\section{The retarded Green's function of a free channel}

A particle of mass $m$ moves along $x$ with the Hamiltonian $H=p^2/2m$. Time dependence is $e^{-iEt/\hbar}$, so for $k>0$ the wave $e^{ikx}$ travels to the right. The retarded and advanced Green's functions are
\begin{equation}
G^{R}(E)=\lim_{\eta\to0^+}(E+i\eta-H)^{-1},\qquad
G^{A}(E)=\lim_{\eta\to0^+}(E-i\eta-H)^{-1},
\label{eq:def}
\end{equation}
and $G(x,x';E)=\langle x|G(E)|x'\rangle$ with $\langle x|x'\rangle=\delta(x-x')$. All densities of states are per spin and, in the nanowire, per valley. The problems lead from one dimension to a wire with many transverse modes, and then to a silicon nanowire model near a subband threshold.

\subsection*{Problem 1: From the defining equation to the outgoing wave}

Let $z=E+i\eta$ with $\eta>0$. Find the kernel of $(z-H)^{-1}$ on the infinite line, and from it $G^R(x,x';E)$ for $E>0$.

\paragraph{Solution.} The kernel obeys
\begin{equation}
\left(z+\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2}\right)G(x,x';z)=\delta(x-x').
\label{eq:ode}
\end{equation}
Define $q=\sqrt{2mz}/\hbar$ with the root that has $\mathrm{Im}\,q>0$. Away from $x=x'$ the solutions are $e^{\pm iqx}$. The kernel has to be square-integrable in $x$, which leaves $A\,e^{iq(x-x')}$ for $x>x'$ and $B\,e^{-iq(x-x')}$ for $x<x'$. This choice is unique: the difference of two square-integrable solutions would be an eigenfunction of the self-adjoint $H$ with the nonreal eigenvalue $z$, so it must vanish.

A jump of $G$ at $x=x'$ would put a derivative of the delta function into \eqref{eq:ode}. Hence $G$ is continuous and $A=B$. Integration of \eqref{eq:ode} over a vanishing interval around $x'$ fixes the jump of the slope,
\begin{equation}
\frac{\hbar^2}{2m}\left[\frac{\partial G}{\partial x}\right]_{x'-0}^{x'+0}=1
\quad\Longrightarrow\quad 2iqA=\frac{2m}{\hbar^2}.
\end{equation}
Therefore
\begin{equation}
G(x,x';z)=-\frac{im}{\hbar^2q}\,e^{iq|x-x'|}.
\label{eq:complex}
\end{equation}
For $E>0$ the number $z$ lies in the first quadrant, and so does its root $q$. As $\eta\to0^+$, $q$ tends to $k=\sqrt{2mE}/\hbar>0$. With the velocity $v=\hbar k/m$,
\begin{equation}
G^R(x,x';E)=-\frac{i}{\hbar v}\,e^{ik|x-x'|}.
\label{eq:GR}
\end{equation}
The wave leaves $x'$ on both sides.

\subsection*{Problem 2: Advanced function, density of states and emission}

(a) Find $G^A$ and the local density of states $\rho(x;E)$ for $E>0$. (b) Confirm $\rho$ by counting plane waves. (c) A source of strength $s$ at $x'$ drives the wave $\psi(x)=s\,G^R(x,x';E)$. Express the emitted particle rate by $\rho$.

\paragraph{Solution.} (a) Since $H$ is Hermitian, the two operators in \eqref{eq:def} are Hermitian conjugates of each other. For the kernels this means an exchange of the arguments together with complex conjugation:
\begin{equation}
G^A(x,x';E)=\left[G^R(x',x;E)\right]^*=\frac{i}{\hbar v}\,e^{-ik|x-x'|}.
\end{equation}
The spectral function is
\begin{equation}
A(x,x';E)=i\,(G^R-G^A)=\frac{2}{\hbar v}\cos k(x-x').
\end{equation}
Its diagonal gives the local density of states,
\begin{equation}
\rho(x;E)=\frac{A(x,x;E)}{2\pi}=-\frac1\pi\,\mathrm{Im}\,G^R(x,x;E)=\frac{1}{\pi\hbar v}.
\label{eq:ldos}
\end{equation}

(b) The states $e^{iqx}/\sqrt{2\pi}$, with $q$ now real, have the density $1/2\pi$ at every point. The states with energy below $E$ fill $-k<q<k$, so they contribute $k/\pi$ per length. Differentiation gives $(1/\pi)\,dk/dE=1/(\pi\hbar v)$, in agreement with \eqref{eq:ldos}. Each direction of motion supplies one half.

(c) The particle current is $J=(\hbar/m)\,\mathrm{Im}(\psi^*\partial_x\psi)$. For $x>x'$ equation \eqref{eq:GR} gives
\begin{equation}
J=v\,\frac{|s|^2}{(\hbar v)^2}=\frac{|s|^2}{\hbar^2v},
\end{equation}
and for $x<x'$ the current has the opposite sign. The total outward rate is
\begin{equation}
\Gamma=\frac{2|s|^2}{\hbar^2v}=\frac{2\pi}{\hbar}\,|s|^2\rho .
\end{equation}
This has the form of Fermi's golden rule. Replacing $G^R$ by $G^A$ reverses both currents, so the advanced function describes absorption at $x'$.

\subsection*{Problem 3: Energies below the band bottom}

Find $G^R$ for $E<0$ and the local density of states there.

\paragraph{Solution.} Now $z=-|E|+i\eta$ approaches the negative real axis from above. The root with positive imaginary part tends to
\begin{equation}
q\to i\kappa,\qquad \kappa=\frac{\sqrt{2m|E|}}{\hbar}.
\end{equation}
Insertion into \eqref{eq:complex} gives
\begin{equation}
G^R(x,x';E)=-\frac{m}{\hbar^2\kappa}\,e^{-\kappa|x-x'|}.
\label{eq:evan}
\end{equation}
This kernel is real and symmetric. Hence $G^A=G^R$, the spectral function vanishes, and $\rho=0$. A source at such an energy builds up a localized amplitude but emits no current.

\subsection*{Problem 4: Sum over transverse modes}

A wire along $x$ has hard walls at $y=0,W_y$ and $z=0,W_z$, and no potential inside. The mass is isotropic. Find $G^R(\mathbf r,\mathbf r';E)$ and the local density of states when $E$ differs from every subband threshold.

\paragraph{Solution.} The normalized transverse modes, labelled by $n=(a,b)$ with $a,b=1,2,\dots$, and their thresholds are
\begin{align}
\chi_{ab}(y,z)&=\frac{2}{\sqrt{W_yW_z}}\sin\frac{a\pi y}{W_y}\,\sin\frac{b\pi z}{W_z},\\
\varepsilon_{ab}&=\frac{\hbar^2\pi^2}{2m}\left(\frac{a^2}{W_y^2}+\frac{b^2}{W_z^2}\right).
\label{eq:thresholds}
\end{align}
They are real and complete on the cross-section, so we expand
\begin{equation}
G^R(\mathbf r,\mathbf r';E)=\sum_n\chi_n(y,z)\,\chi_n(y',z')\,g_n(x,x';E).
\label{eq:modes}
\end{equation}
We insert this into $(E+i0-H)G^R=\delta(\mathbf r-\mathbf r')$ and project on $\chi_n$. Each $g_n$ then obeys \eqref{eq:ode} with $z$ replaced by $E-\varepsilon_n+i0$. Problems 1 and 3 supply the solutions:
\begin{equation}
g_n=\begin{cases}
-\dfrac{i}{\hbar v_n}\,e^{ik_n|x-x'|}, & E>\varepsilon_n,\\[2ex]
-\dfrac{m}{\hbar^2\kappa_n}\,e^{-\kappa_n|x-x'|}, & E<\varepsilon_n,
\end{cases}
\label{eq:gn}
\end{equation}
with $\hbar k_n=\sqrt{2m(E-\varepsilon_n)}$, $v_n=\hbar k_n/m$ and $\hbar\kappa_n=\sqrt{2m(\varepsilon_n-E)}$.

In $i(G^R-G^A)$ the closed modes cancel term by term. The open modes are finite in number, because $\varepsilon_{ab}$ grows without bound. The diagonal of the spectral function is therefore a finite sum, and
\begin{equation}
\rho(\mathbf r;E)=\sum_{\varepsilon_n<E}\frac{|\chi_n(y,z)|^2}{\pi\hbar v_n}.
\label{eq:wireldos}
\end{equation}
Integrated over the cross-section, each open mode contributes $1/(\pi\hbar v_n)$ per length. This contribution diverges as $E$ approaches $\varepsilon_n$ from above, since $v_n\to0$.

\subsection*{Problem 5: A threshold with finite broadening}

Let a uniform loss term $-i\eta$ be added to $H$, with $\eta>0$ constant. Find the density of states per length $\rho_n$ of one mode near its threshold, and the position and height of its maximum.

\paragraph{Solution.} The loss term makes amplitudes decay as $e^{-\eta t/\hbar}$, so probabilities have the lifetime $\hbar/2\eta$. In the Green's function $\eta$ now stays finite, and \eqref{eq:complex} holds with $z=\varepsilon+i\eta$, where $\varepsilon=E-\varepsilon_n$. At $x=x'$ it gives $g_n=-(i/\hbar)\sqrt{m/2z}$, and hence
\begin{equation}
\rho_n=-\frac1\pi\,\mathrm{Im}\,g_n
=\frac{1}{\pi\hbar}\sqrt{\frac{m}{2\eta}}\;\mathrm{Re}\,\frac{1}{\sqrt{\varepsilon/\eta+i}} .
\label{eq:broad}
\end{equation}
For $\eta\to0^+$ this returns $1/(\pi\hbar v_n)$ above the threshold and zero below.

Write $\varepsilon/\eta=\cot\theta$ with $0<\theta<\pi$. Then $\varepsilon/\eta+i=e^{i\theta}/\sin\theta$, and the real part in \eqref{eq:broad} equals $\sqrt{\sin\theta}\,\cos(\theta/2)$. Its square is $\tfrac12\sin\theta\,(1+\cos\theta)$, with the derivative
\begin{equation}
\tfrac12(\cos\theta+\cos2\theta)=\tfrac12(2\cos\theta-1)(\cos\theta+1).
\end{equation}
In the interval this changes sign once, from plus to minus, at $\theta=\pi/3$. The maximum therefore lies above the threshold, at
\begin{equation}
\varepsilon_{\max}=\frac{\eta}{\sqrt3},\qquad
\rho_{\max}=\frac{3^{3/4}}{4\pi\hbar}\sqrt{\frac{m}{\eta}} .
\label{eq:peak}
\end{equation}
At $\varepsilon=0$, where $\theta=\pi/2$, the density is $\sqrt{m/\eta}/(2\pi\hbar)$. The peak exceeds this value by the factor $3^{3/4}/2=1.14$, whatever the mass and the broadening.

\subsection*{Problem 6: A hard-wall silicon nanowire near its second threshold}

Model one conduction valley of a silicon nanowire by an isotropic parabolic band with the assumed mass $0.3\,m_e$, where $m_e$ is the free-electron mass. The cross-section has $W_y=8$ nm and $W_z=5$ nm. Energies count from the band bottom without confinement.
(a) Find the lowest thresholds.
(b) At an energy $\Delta=5$ meV below the second threshold, compare the propagating and the evanescent parts of $G^R$.
(c) At $\Delta$ above it, find the local density of states at $y=W_y/4$ and at $y=W_y/2$, both with $z=W_z/2$.
(d) Include an assumed broadening $\eta=0.5$ meV and follow both modes through the threshold.

\paragraph{Solution.} (a) Equation \eqref{eq:thresholds} gives $\varepsilon_{11}=69.7$ meV, $\varepsilon_{21}=128$ meV, $\varepsilon_{12}=220$ meV and $\varepsilon_{31}=226$ meV. Every other mode has $b\ge2$ or $a>3$ and lies above $\varepsilon_{12}$. Within $\Delta$ of the second threshold, mode $(1,1)$ is thus open, $(2,1)$ is the mode that opens, and all others are closed.

(b) At $E=\varepsilon_{21}-\Delta$ the open mode has the wavelength $2\pi/k_{11}=9.66$ nm, and mode $(2,1)$ has the decay length $1/\kappa_{21}=5.04$ nm. From \eqref{eq:gn},
\begin{equation}
\left|\frac{g_{21}}{g_{11}}\right|=\frac{k_{11}}{\kappa_{21}}\,e^{-\kappa_{21}|x-x'|}.
\end{equation}
At $x=x'$ the ratio is $3.28$, so the closed mode has the larger amplitude there. The two are equal at the distance
\begin{equation}
\ell=\frac{1}{\kappa_{21}}\ln\frac{k_{11}}{\kappa_{21}}=5.98\ \mathrm{nm},
\end{equation}
and at $20$ nm the ratio has dropped to $0.0620$. The higher closed modes have larger $\kappa_n$. By \eqref{eq:gn} their $g_n$ start smaller than $g_{21}$ and decay faster.

(c) At $E=\varepsilon_{21}+\Delta$ two modes are open. Per length they contribute $1/(\pi\hbar v_{11})=1.77$ and $1/(\pi\hbar v_{21})=6.32$, both in $\mathrm{eV^{-1}\,nm^{-1}}$. At $y=W_y/4$, $z=W_z/2$ the mode weights are $\chi_{11}^2=2/(W_yW_z)$ and $\chi_{21}^2=4/(W_yW_z)$, so \eqref{eq:wireldos} gives
\begin{equation}
\rho=\frac{2}{W_yW_z}\left(\frac{1}{\pi\hbar v_{11}}+\frac{2}{\pi\hbar v_{21}}\right)=0.720\ \mathrm{eV^{-1}\,nm^{-3}}.
\end{equation}
At $y=W_y/2$ mode $(2,1)$ has a node while $\chi_{11}^2=4/(W_yW_z)$, which leaves $\rho=0.177\ \mathrm{eV^{-1}\,nm^{-3}}$. In this plane the local density of states shows no singularity at $\varepsilon_{21}$.

(d) The assumed $\eta$ corresponds to a lifetime of $658$ fs. Equation \eqref{eq:peak} places the maximum $0.289$ meV above $\varepsilon_{21}$. Equation \eqref{eq:broad} gives the following densities per length, in $\mathrm{eV^{-1}\,nm^{-1}}$:
\begin{center}
\begin{tabular}{lcc}
\hline
$E-\varepsilon_{21}$ & mode $(1,1)$ & mode $(2,1)$\\
\hline
$-\Delta$ & 1.93 & 0.314\\
$\eta/\sqrt3$ & 1.84 & 16.1\\
$+\Delta$ & 1.77 & 6.29\\
\hline
\end{tabular}
\end{center}
The second mode rises from a small tail to a finite peak and then falls as its velocity grows. At $+\Delta$ its density differs by less than one percent from the unbroadened value in part (c). Across the same range the first mode decreases slowly, because its own threshold lies far below. In this model the singular behaviour of the wire's Green's function at $\varepsilon_{21}$ therefore belongs to the single term $g_{21}$, which changes there from an evanescent to an outgoing wave.

The peak of mode $(2,1)$ is lopsided, with a steep side below the threshold and a long tail above it. The plot shows the densities per length of both modes from \eqref{eq:broad} against $E-\varepsilon_{21}$, for the same wire with $\eta=0.5$ meV. Mode $(2,1)$ overtakes the nearly flat curve of mode $(1,1)$ already below $\varepsilon_{21}$, on the broadened flank of the peak.

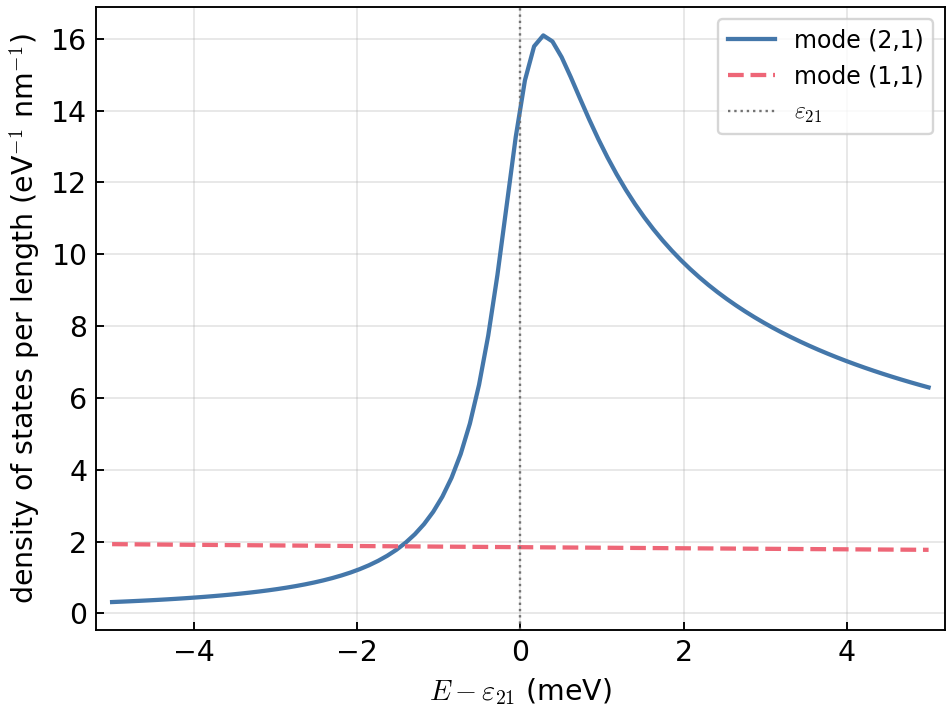

